Residual stress and the optimum electrode radius of a clamped piezoelectric diaphragm

A uniform circular plate of radius R, clamped at its rim and bent by a piezoelectric film under a central disc electrode of radius a, sweeps the largest static volume at a = R/√2 and has the largest centre deflection at a = R exp(−1/2). With a = R it does not deflect. The two optimum radii rest on the assumption that the plate carries no net in-plane force before the voltage is applied. We locate that assumption in the energy of the plate, drop it, derive the corrections to first order in the force, and evaluate them for a model of a ScAlN film on a silicon dioxide plate.

Premises and conventions

The diaphragm consists of two bonded layers, each uniform over the whole radius. The passive plate, layer 1, occupies 0 < z < t₁, and the piezoelectric film, layer 2, occupies t₁ < z < t₁ + t₂. Each layer is linearly elastic and isotropic in its plane, with Young's modulus Eᵢ, Poisson's ratio νᵢ and plate modulus Qᵢ = Eᵢ/(1 − νᵢ²). In the flat, undriven state each carries a uniform equibiaxial residual stress σᵢ, counted positive in tension. The net in-plane force per unit length is

N = σ₁t₁ + σ₂t₂.

The electrodes are given no stiffness and no stress. The lower face of the film is grounded and the disc on its upper face is held at the potential U. The electric field along z is taken as −U/t₂ for r < a and as zero outside. Let e₃₁ be the effective coefficient of the film, defined so that at fixed in-plane strain and zero normal stress the field adds an in-plane stress equal to −e₃₁ times the field. The drive then adds the equibiaxial stress σ_d = e₃₁U/t₂ to the film under the disc.

The deformation is static and axisymmetric, and it follows thin-plate kinematics: normals stay straight and normal, and the stress normal to the plate is zero. With w(r) the deflection along +z and a prime denoting the derivative of a function with respect to its argument, the radial displacement at height z is

ξ(r, z) = ξ₀(r) − (z − zₙ)w′(r),

where zₙ is a reference height to be fixed below. The radial and hoop strains are those of moderate rotations,

ε_r = ∂ξ/∂r + w′²/2,   ε_φ = ξ/r.

The clamp imposes w = 0 and ξ = 0 at r = R for every z, so that w′(R) = 0. We seek the response linear in U. We therefore count U, ξ₀ and w as first-order quantities, count the residual stresses as of order zero, and keep the energy to second order.

Where the assumption enters

At fixed voltage the energy per unit volume in layer i is

(Qᵢ/2)(ε_r + ε_φ)² − Qᵢ(1 − νᵢ)ε_rε_φ + (σᵢ + σ_d)(ε_r + ε_φ),

with σ_d present in the driven part of the film and zero elsewhere. It is to be integrated with the area element 2πr dr and over z.

To second order, rε_rε_φ is the radial derivative of ξ²/2. Since ξ vanishes at the centre and at the rim, the second term integrates to zero, whatever the Poisson's ratios of the two layers. In the first term the sum of the strains is, to first order, (rξ₀)′/r − (z − zₙ)∇²w, where ∇²w = w″ + w′/r. We choose zₙ as the centroid of the cross-section weighted with Qᵢ. The cross term between ξ₀ and w then vanishes on integration over z, and stretching separates from bending. With d = (t₁ + t₂)/2 the distance between the midplanes of the layers, the bending stiffness and the height of the film's midplane above zₙ are

D = Q₁t₁³/12 + Q₂t₂³/12 + d²Q₁t₁Q₂t₂/(Q₁t₁ + Q₂t₂),

z_f = dQ₁t₁/(Q₁t₁ + Q₂t₂).   (1)

The drive stress contributes to the bending energy the amount M∇²w per unit area of the disc, where

M = −σ_d t₂z_f = −e₃₁Uz_f   (2)

is a moment per unit length. We take the sign of U that makes M positive. The product of σ_d with w′²/2 is of third order and is dropped.

The residual stress multiplies two parts of the strain. The part linear in the displacement is (1/r)∂(rξ)/∂r, whose area integral is proportional to ξ at the rim and is therefore zero. The flat plate is thus in equilibrium at U = 0 even when the two layers carry different stresses. The part w′²/2 remains, because σᵢ is of order zero, and its integral over the thickness is Nw′²/2. The energy that depends on w is

Π = 2π ∫₀ᴿ [(D/2)(∇²w)² + (N/2)w′²] r dr + 2πMa w′(a).   (3)

The assumption under study is the omission of the term in N. It requires the sum σ₁t₁ + σ₂t₂ to vanish and places no condition on the two stresses separately.

Introduce the scaled quantities

x = r/R,   s = a/R,   w = (MR²/D)u(x),   θ = u′,   λ = NR²/D.

Equation (3) becomes

Π = (2πM²R²/D) { ½ ∫₀¹ [(θ′ + θ/x)² + λθ²] x dx + sθ(s) }.

The residual stresses therefore act through the single number λ, which is positive for net tension and negative for net compression. Varying θ with θ(0) = θ(1) = 0 and integrating by parts gives

(L − λ)θ = δ(x − s),   Lθ = θ″ + θ′/x − θ/x²,   (4)

where δ(x − s) is the Dirac delta function.

Volume and centre deflection as functions of the electrode radius

Write the swept volume V = 2π∫₀ᴿ w r dr and the centre deflection as

V = (MR⁴/D)v(s),   w(0) = (MR²/D)c(s).

Since u(1) = 0, integration by parts gives v = −π∫₀¹ x²θ dx and c = −∫₀¹ θ dx. Both integrals can be found without solving (4). Define two functions g and h that vanish at x = 0 and at x = 1 and obey

(L − λ)g = x,   (L − λ)h = 1/x.   (5)

For functions with these end values the operator L is symmetric with the weight x. Multiply (4) by xg, integrate, and move L − λ onto g. The left side becomes ∫₀¹ x²θ dx and the right side is sg(s). The same step with h turns the left side into ∫₀¹ θ dx. Hence

v(s) = −πs g(s),   c(s) = −s h(s).   (6)

The functions g and h do not depend on the electrode, so one solution of (5) gives the response for every electrode radius.

For λ = 0 we use the rules

L xⁿ = (n² − 1)xⁿ⁻²,   L(xⁿ ln x) = (n² − 1)xⁿ⁻² ln x + 2n xⁿ⁻².

They give g₀ = (x³ − x)/8 and h₀ = (x/2) ln x, and so

v₀ = (π/8)s²(1 − s²),   c₀ = −(s²/2) ln s.   (7)

The first has its maximum π/32 at s = 1/√2. The second has the derivative −s(ln s + ½) and its maximum 1/(4e) at s = exp(−1/2), with e the base of natural logarithms. Both vanish at s = 1. This is the result stated at the outset, with the peak values

V* = πMR⁴/(32D),   w* = MR²/(4eD).   (8)

The first correction

Put g = g₀ + λg₁ + … and h = h₀ + λh₁ + … in (5). The terms of first order obey Lg₁ = g₀ and Lh₁ = h₀, again with zero end values. The two rules supply particular solutions, and a multiple of x, which L annihilates, adjusts the value at the rim:

g₁ = x(1 − x²)(2 − x²)/192,

h₁ = (x³/16) ln x + (3/64)x(1 − x²).

By (6), v = v₀ + λv₁ + … and c = c₀ + λc₁ + …, with

v₁ = −(π/192)s²(1 − s²)(2 − s²),

c₁ = −(s⁴/16) ln s − (3/64)s²(1 − s²).   (9)

The volume is thus multiplied by 1 − λ(2 − s²)/24. To this order tension lowers the volume at every electrode radius below R, and it lowers it by a larger fraction for a small electrode than for a large one. The optimum for volume must therefore move outward under tension.

To find the shifts, let f = f₀ + λf₁ stand for either v or c, and let s₀ be the maximum of f₀. Expanding the condition f′ = 0 about s₀ shows that the maximum moves to s₀(1 + η), where

η = −λf₁′(s₀)/[s₀f₀″(s₀)].   (10)

Because f₀′(s₀) = 0, the shift does not affect the peak value at first order, and that value is f₀(s₀) + λf₁(s₀).

For the volume, at s₀ = 1/√2, we have v₀″ = −π/2, v₁′ = πs₀/384 and v₁ = −π/512. The optimum radius and the peak volume are

a_V = (R/√2)[1 + λ/192 + O(λ²)],

V_max = V*[1 − λ/16 + O(λ²)].   (11)

For the centre deflection, the derivative of the correction is

c₁′ = −s[(s²/4) ln s − s²/8 + 3/32].

At s₀ = exp(−1/2) the bracket equals 3/32 − 1/(4e), and c₀″ = −1. The optimum radius and the peak deflection are

a_w = R exp(−1/2)[1 − βλ + O(λ²)],

w_max = w*[1 − γλ + O(λ²)],   (12)

with

β = 3/32 − 1/(4e) = 0.00178,   γ = (3 − 5/e)/16 = 0.0725.

Since β is positive, tension moves the two optima apart: the one for volume outward and the one for deflection inward. Compression moves them together. At first order the fractional change of the peak volume is 12 times that of its optimum radius in magnitude, and for the centre deflection the ratio is γ/β = 40.7.

Suppose that the electrode keeps the radius that is optimal for λ = 0 while the plate is stressed. It then misses the true maximum by the fraction η, and the output falls below that maximum by the fraction −s₀²f₀″η²/(2f₀), to leading order. The factor multiplying η² is 4 for the volume and 2 for the deflection, so the fractional shortfalls are

Δ_V = (λ/96)²,   Δ_w = 2β²λ².   (13)

They are of second order in λ. Resizing the electrode therefore cannot recover the first-order loss that tension causes in (11) and (12).

Range of the expansion

The eigenfunctions of L that vanish at both ends are J₁(jₙx), where jₙ is the nth positive zero of the Bessel function J₁. Their eigenvalues are −jₙ², and the integral of xJ₁(jₙx)² from 0 to 1 is J₀(jₙ)²/2. The quadratic part of the scaled energy is ½∫₀¹ θ(λ − L)θ x dx. It is positive for every nonzero θ when

λ > −j₁²,   j₁² = 14.68.

Below this value the flat plate is unstable to axisymmetric buckling, and the expansion about the flat state has no stable state to start from.

Expanding (4) in the eigenfunctions gives

θ(x) = −2s Σₙ J₁(jₙs)J₁(jₙx)/[J₀(jₙ)²(jₙ² + λ)].

With ∫₀¹ x²J₁(jₙx) dx = −J₀(jₙ)/jₙ, the volume is

v(s) = −2πs Σₙ J₁(jₙs)/[jₙJ₀(jₙ)(jₙ² + λ)].   (14)

The pole nearest to λ = 0 lies at −j₁², and the same holds for c. For 0 < s < 1 the power series in λ therefore converge for |λ| < j₁², under tension as well as under compression.

Equation (14) also separates the change of amplitude from the change of shape. Each term is a fixed function of s multiplied by 1/(jₙ² + λ), so a single term would change in height without any movement of its maximum. The optimum moves because the weights of the terms change relative to one another. At λ = 0 and s = 1/√2 the first term supplies 87.6 % of the volume. Its fractional change per unit λ has the magnitude 1/j₁² = 0.0681, which lies between the coefficients 1/16 and γ of the two peak values. As λ approaches −j₁² the first term grows without bound in both v and c. Both optima then tend to the maximum of sJ₁(j₁s), which lies at the first zero of J₀(j₁s), namely s = 0.628.

The statement about full coverage needs no correction. For s = 1 the drive term in (3) is proportional to w′(R), which the clamp holds at zero. The remaining energy is positive for λ > −j₁² and has its minimum at w = 0. A fully covered plate stays flat throughout the stable range.

Closed forms for comparison

The terms omitted from (11) and (12) can be measured by solving (5) for finite λ. Put κ = √|λ| and define four functions in terms of the ordinary and modified Bessel functions:

for λ > 0:   F₀ = I₀,   F₁ = I₁,   G₀ = K₀,   G₁ = K₁;

for λ < 0:   F₀ = J₀,   F₁ = J₁,   G₀ = (π/2)Y₀,   G₁ = −(π/2)Y₁.

In both cases L − λ annihilates F₁(κx) and G₁(κx). Since L annihilates x and 1/x, the functions −x/λ and −1/(λx) are particular solutions of (5). The singularity of the second at the centre is cancelled by adding κG₁(κx)/λ, and a multiple of F₁(κx) sets the value at the rim to zero. Equation (6) then gives

v(s) = (πs/λ)[s − F₁(κs)/F₁(κ)],

c(s) = (1/λ){1 − κsG₁(κs) − s[1 − κG₁(κ)]F₁(κs)/F₁(κ)}.   (15)

The derivatives of yF₁(y) and yG₁(y) are yF₀(y) and −yG₀(y). The optimum for volume and the optimum for deflection therefore satisfy, respectively,

F₀(κs) = 2F₁(κ)/κ,

G₀(κs)/F₀(κs) = [1 − κG₁(κ)]/[κF₁(κ)].   (16)

Equations (15) and (16) rest on the same premises as (3) and contain all orders in λ.

Size of the correction for ScAlN on silicon dioxide

Take a diaphragm of radius R = 100 μm with an oxide thickness t₁ = 3 μm and a film thickness t₂ = 0.5 μm, driven at U = 1 V. All material parameters are assumed round values, so the results that follow belong to this model and are not properties of the two materials. For the oxide we assume E₁ = 70 GPa and ν₁ = 0.2. For the ScAlN film we assume E₂ = 250 GPa, ν₂ = 0.3 and e₃₁ = −2 C/m².

Equations (1) and (2) give D = 4.25 × 10⁻⁷ N m, z_f = 1.07 μm and M = 2.15 × 10⁻⁶ N. Without a net in-plane force the optimum radii are 70.7 μm for volume and 60.7 μm for deflection. The peak values (8) are V* = 49.6 μm³ and w* = 4.65 nm. The force that corresponds to λ = 1 is D/R² = 42.5 N/m.

Now assume a residual stress σ₁ = −50 MPa in the oxide. It is balanced by a film stress of 300 MPa, at which N = 0 and the uncorrected result holds. We take one assumed film stress on each side of this value.

Case A: σ₂ = 100 MPa, so that N = −100 N/m and λ = −2.35.

Case B: σ₂ = 500 MPa, so that N = 100 N/m and λ = 2.35.

Both lie inside the range of convergence. The table gives the changes from the values at N = 0, in percent. The first-order columns follow from (11) and (12), and the closed-form columns from (15) at the roots of (16).

Quantity | A, first order | A, closed form | B, first order | B, closed form
Peak volume | 14.7 | 17.5 | -14.7 | -12.7
Peak deflection | 17.1 | 20.4 | -17.1 | -14.7
Radius a_V | -1.22 | -1.30 | 1.22 | 1.16
Radius a_w | 0.42 | 0.44 | -0.42 | -0.40

In each entry the first-order value has the sign of the closed-form change and differs from it by less than a quarter of that change. The closed-form peak values lie above the first-order ones in both cases, so the first correction understates the gain under compression and overstates the loss under tension.

The comparison of the first-order volume (9) with the closed form (15) extends to other electrode radii: the plot shows V/V* against s = a/R for case A (λ = −2.35) and case B (λ = 2.35), with the result (7) for N = 0 between them. The net force changes the height of the curve by more than a tenth, while the maximum stays close to s = 1/√2. In both cases the first-order curve follows the shape of the closed form and lies a little below it.

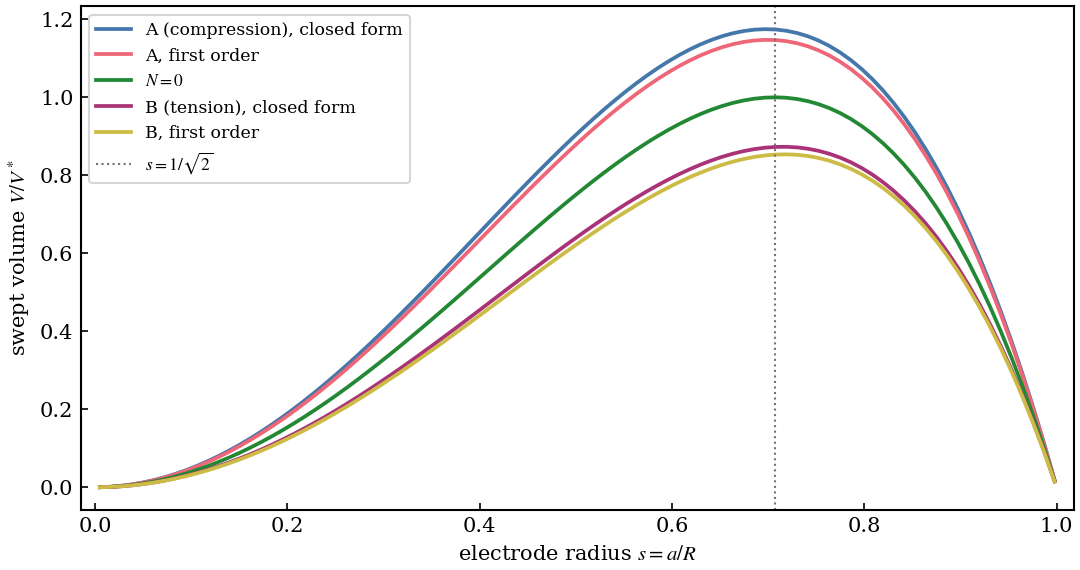

Between case A and case B the peak volume falls from 58.3 μm³ to 43.3 μm³, and the peak deflection from 5.60 nm to 3.97 nm. Over the same interval the optimum radius for volume moves from 69.8 μm to 71.5 μm, and that for deflection from 60.9 μm to 60.4 μm.

An electrode left at R/√2 falls short of the attainable volume by 0.066 % in case A and 0.055 % in case B, according to (15); the estimate (13) is 0.060 % for both. An electrode left at R exp(−1/2) falls short of the attainable deflection by 0.0040 % and 0.0031 %, against the estimate 0.0035 %.

Equation (11) converts a tolerance on the output into a tolerance on the film stress. A change of σ₂ changes λ by t₂R²/D per unit stress. To first order, the peak volume stays within a fraction τ of V* if σ₂ stays within 16τD/(t₂R²) of the balancing value. For τ = 5 % this is ±68.1 MPa in the model. The window narrows as 1/R², because λ grows as R² for a fixed stack. With the stresses of case A the flat state loses its stability at the radius j₁√(D/|N|) = 250 μm.

At the radius R = 100 μm, in both cases, the uncorrected electrode radii thus deliver the attainable output to better than one part in a thousand, while the residual stress changes that output by more than a tenth.